# Self-similar spreading of a fixed dose with $D = kC$

## Statement

Let $C(x,t)$ be the dopant concentration per volume at depth $x\ge 0$, with $x=0$ at the surface and the flux $J$ counted positive inward. Suppose that

$$\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x},\qquad J=-kC\,\frac{\partial C}{\partial x},\qquad J(0,t)=0,\qquad \int_0^\infty C\,dx=Q, \tag{1}$$

with a constant $k>0$ and a fixed dose $Q$ per area. If the dose starts at the surface at $t=0$, then

$$C(x,t)=\frac{x_f^2-x^2}{6kt}\quad (0\le x\le x_f),\qquad C=0\quad (x>x_f),\qquad x_f=(9kQt)^{1/3}. \tag{2}$$

The peak lies at the surface:

$$C_0=C(0,t)=\frac{3Q}{2x_f}=\left(\frac{3Q^2}{8kt}\right)^{1/3}. \tag{3}$$

The depth grows as $t^{1/3}$ and the peak falls as $t^{-1/3}$. At fixed time, the depth scales with dose as $Q^{1/3}$ and the peak as $Q^{2/3}$.

A start of finite depth is covered by a bound. Let the initial root-mean-square depth be $r_0$, where $r_0^2=Q^{-1}\int_0^\infty x^2C(x,0)\,dx$. Compare the depths that enclose equal parts of the dose in the actual profile and in (2). Their root-mean-square difference, averaged over the dose, never exceeds $r_0$. Relative to $x_f$, it therefore tends to zero at least as fast as $t^{-1/3}$. This is the sense in which a shallow initial profile approaches (2).

## Where $D=kC$ comes from

Consider a model donor in silicon that moves as a neutral pair. The pair forms from an ionised donor, a neutral point defect and an electron. The neutral defects have a uniform equilibrium concentration, pairing is in local equilibrium, and the pairs hold a small part of the dopant. For electron concentration $n$, mass action gives a pair concentration $KCn$ with constant $K$. With pair diffusivity $d$,

$$J=-dK\,\frac{\partial (Cn)}{\partial x}.$$

When the doping is so low that $n=n_i$, the intrinsic electron concentration, this becomes Fick's law with diffusivity $D_i=dKn_i$. Hence $dK=D_i/n_i$.

Local neutrality with $np=n_i^2$, where $p$ is the hole concentration, reads $n-n_i^2/n=C$. Its positive root is

$$n=\tfrac12\left(C+\sqrt{C^2+4n_i^2}\right).$$

For $C\gg n_i$ this tends to $n=C$, and the flux becomes $J=-(D_i/n_i)\,\partial(C^2)/\partial x$. Therefore

$$D=kC,\qquad k=\frac{2D_i}{n_i}. \tag{4}$$

The factor 2 arises because both $C$ and $n$ vary with depth.

## Numbers for an arsenic dose

Take an arsenic dose of 5 × 10¹⁵ cm⁻² in silicon at 1050 °C, fully dissolved and ionised. The model uses the assumed values $D_i=$ 5 × 10⁻¹⁵ cm²/s and $n_i=$ 10¹⁹ cm⁻³, and an assumed initial depth $r_0=$ 20 nm. Equation (4) then gives $k=$ 1.00 × 10⁻³³ cm⁵/s. The results below are those of this model.

| Time (s) | $x_f$ (nm) | $C_0$ (cm⁻³) | Root-mean-square depth $x_f/\sqrt5$ (nm) | $r_0$ relative to that depth (%) |
|---|---|---|---|---|
| 100 | 165 | 4.54 × 10²⁰ | 73.8 | 27.1 |
| 800 | 330 | 2.27 × 10²⁰ | 148 | 13.5 |
| 2700 | 495 | 1.51 × 10²⁰ | 222 | 9.03 |

The second time is 8 times the first, so the depth doubles and the peak halves. The third time is 27 times the first, so the depth triples and the peak falls to one third. In every row the peak is more than ten times $n_i$.

The plot below shows the profile (2) at the three times of the table, with the dose fixed at 5 × 10¹⁵ cm⁻² and $k$ at 1.00 × 10⁻³³ cm⁵/s. The parabola becomes lower and wider as its sharp edge moves deeper, while the area under it stays equal to $Q$.

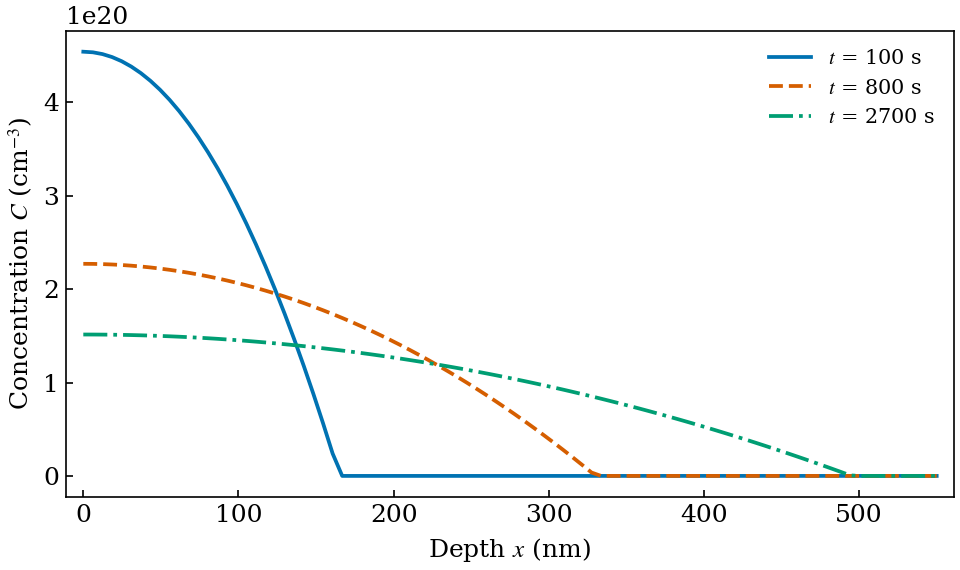

Near the edge, $C$ falls below $n_i$ and the premise of (4) is lost. The full neutrality relation gives $D=(D_i/n_i)\,d(Cn)/dC$, which tends to $D_i$ as $C\to0$, whereas $kC$ tends to zero. The sharp edge therefore belongs to the law $D=kC$. In the first row, (2) reaches $C=n_i$ at $x=x_f\sqrt{1-n_i/C_0}=$ 163 nm, and 0.018 % of the dose in (2) lies deeper.

## First derivation: reduction to an ordinary differential equation

**Exponents.** Seek a solution that keeps its shape:

$$C=t^{-\alpha}f(\eta),\qquad \eta=x\,t^{-\beta}.$$

The dose is $t^{\beta-\alpha}\int_0^\infty f\,d\eta$. It is constant if $\alpha=\beta$. The two sides of the diffusion equation become

$$\frac{\partial C}{\partial t}=-\alpha\,t^{-\alpha-1}(f+\eta f'),\qquad \frac{\partial}{\partial x}\left(kC\frac{\partial C}{\partial x}\right)=k\,t^{-4\alpha}(ff')'.$$

Time cancels if $\alpha+1=4\alpha$, so $\alpha=\beta=1/3$.

**First integral.** Since $f+\eta f'=(\eta f)'$, the remaining equation is

$$\left(kff'+\tfrac13\eta f\right)'=0.$$

The bracket is constant. At $\eta=0$ the first term vanishes because the surface flux is zero, and the second vanishes because of its factor $\eta$. The constant is therefore zero:

$$f\left(kf'+\tfrac13\eta\right)=0. \tag{5}$$

**Shape.** Where $f>0$, equation (5) gives $f'=-\eta/(3k)$, and hence

$$f=\frac{\eta_f^2-\eta^2}{6k}$$

with an integration constant $\eta_f$. This branch falls to zero at $\eta_f$. A continuous, non-negative $f$ cannot become positive again at larger $\eta$, because (5) makes every positive part decrease. For the same reason $f$ cannot start at zero at the surface and rise later. Thus $f$ is the parabola up to $\eta_f$ and zero beyond. At the edge, both $C$ and $J$ are continuous and equal to zero, so no dopant is created or lost there.

**Dose.** The remaining constant follows from

$$Q=\int_0^{\eta_f}\frac{\eta_f^2-\eta^2}{6k}\,d\eta=\frac{\eta_f^3}{9k}.$$

Hence $\eta_f=(9kQ)^{1/3}$. Restoring $x_f=\eta_f t^{1/3}$ and $C=t^{-1/3}f$ gives (2). As $t\to0$, $x_f\to0$ at fixed dose, so the dose starts at the surface. $\square$

## Second derivation: comparison of solutions and an integral inequality

This route does not presuppose a form for $C$. It considers solutions that are positive from the surface to a finite edge $x_e(t)$ and vanish at that edge. They are smooth enough inside for the integrations by parts below.

### Step 1: Depth as a function of enclosed dose

Let $m=\int_0^x C\,dx'$ be the dose between the surface and $x$. Let $X(m,t)$ be the depth that encloses $m$, for $0\le m\le Q$. Then $\partial X/\partial m=1/C$. A depth enclosing a fixed dose moves with velocity $J/C=-k\,\partial C/\partial x$. Since $\partial/\partial x=C\,\partial/\partial m$,

$$\frac{\partial X}{\partial t}=-\frac k2\,\frac{\partial (C^2)}{\partial m},\qquad C=\left(\frac{\partial X}{\partial m}\right)^{-1}. \tag{6}$$

The boundary conditions are $X=0$ at $m=0$ and $C=0$ at $m=Q$.

### Step 2: Two solutions do not move apart

Let $X_1$ and $X_2$ solve (6) with the same $k$ and $Q$, and put $\delta=X_1-X_2$. Integration by parts gives

$$\frac{d}{dt}\int_0^Q\delta^2\,dm=k\int_0^Q\frac{\partial\delta}{\partial m}\left(C_1^2-C_2^2\right)dm.$$

The boundary terms vanish because $\delta=0$ at $m=0$ and $C_1=C_2=0$ at $m=Q$. With $\partial\delta/\partial m=1/C_1-1/C_2$, the integrand equals

$$-\frac{(C_1-C_2)^2(C_1+C_2)}{C_1C_2}\le0. \tag{7}$$

The root-mean-square difference $\left(Q^{-1}\int_0^Q\delta^2dm\right)^{1/2}$ therefore never increases.

### Step 3: Release at the surface forces self-similarity

Let $X$ be the solution released at the surface, so that its root-mean-square depth tends to zero as $t\to0$. For any $\lambda>0$, define

$$X_\lambda(m,t)=\lambda^{-1}X(m,\lambda^3t).$$

Both sides of (6) acquire the factor $\lambda^2$, so $X_\lambda$ is also a solution. It has the same dose, and its depth also tends to zero as $t\to0$. The difference between $X$ and $X_\lambda$ thus starts from zero. By step 2 it stays zero. Choosing $\lambda^3=t_*/t$ for a fixed time $t_*$ yields

$$X(m,t)=\left(\frac{t}{t_*}\right)^{1/3}X(m,t_*). \tag{8}$$

The exponent has now been derived.

### Step 4: An inequality selects the shape

Define

$$M=\int_0^{x_e}x^2C\,dx,\qquad S=\int_0^{x_e}C^2\,dx,\qquad P=\int_0^{x_e}C\left(\frac{\partial C}{\partial x}\right)^2dx.$$

Equation (1) and integration by parts give

$$\frac{dM}{dt}=2\int_0^{x_e}xJ\,dx=kS,\qquad \frac{dS}{dt}=2\int_0^{x_e}J\,\frac{\partial C}{\partial x}\,dx=-2kP. \tag{9}$$

A further integration by parts, followed by the Cauchy–Schwarz inequality for $x\sqrt C$ and $\sqrt C\,\partial C/\partial x$, gives

$$S=-2\int_0^{x_e}xC\,\frac{\partial C}{\partial x}\,dx\le2\sqrt{MP}. \tag{10}$$

Hence $P\ge S^2/(4M)$. Inserting this in (9),

$$\frac{d}{dt}(S^2M)=-4kSMP+kS^3\le0.$$

By (8), $M=\int_0^QX^2dm$ scales as $t^{2/3}$, and $S=\int_0^QC\,dm$ scales as $t^{-1/3}$. Their combination $S^2M$ is therefore constant, so equality holds in (10) at every $t>0$. Equality in the Cauchy–Schwarz inequality requires the two functions to be proportional:

$$\frac{\partial C}{\partial x}=-b(t)\,x,\qquad C=\frac b2\left(x_e^2-x^2\right).$$

### Step 5: The moment equation fixes the edge

The dose condition is $Q=bx_e^3/3$, so $b=3Q/x_e^3$. The moments of the parabola are

$$M=\frac{Qx_e^2}{5},\qquad S=\frac{6Q^2}{5x_e}.$$

Now $dM/dt=kS$ becomes

$$x_e^2\,\frac{dx_e}{dt}=3kQ.$$

With $x_e\to0$ as $t\to0$, integration gives $x_e^3=9kQt$. Then $b=3Q/x_e^3=1/(3kt)$, and the parabola is (2) with $x_e=x_f$. $\square$

### Finite initial depth

Apply step 2 to an actual profile and to the surface-release solution with the same dose. At $t=0$ all depths of the release solution are zero, so the root-mean-square difference equals $r_0$. It cannot increase afterwards, which proves the bound in the statement. By the triangle inequality, the root-mean-square depth $r(t)$ of the actual profile satisfies

$$\left|r(t)-\frac{x_f(t)}{\sqrt5}\right|\le r_0. \tag{11}$$

For an initial parabola of edge depth $a$ with its peak at the surface, integration of the edge equation from $a$ instead of zero gives

$$x_e^3=a^3+9kQt.$$

Its initial depth acts as a time offset $a^3/(9kQ)$.

## What each route assumes

Both routes assume (1): a fixed reflecting surface, a conserved dose and a constant $k$. The application to a donor also assumes the conditions that led to (4).

**The first route** assumes a self-similar form, together with continuity of concentration and flux at the edge. It needs no prior existence theorem for this solution, because it constructs the solution explicitly. It does not establish what happens to a different initial profile.

**The second route** assumes that the surface-release solution exists. It also assumes a positive concentration between the surface and one finite edge, with enough smoothness for the integrations by parts. It derives the self-similar form from the comparison in step 2 and the parabola from equality in (10). The same comparison supplies the bound for a finite initial depth, under the same assumptions on the actual profile.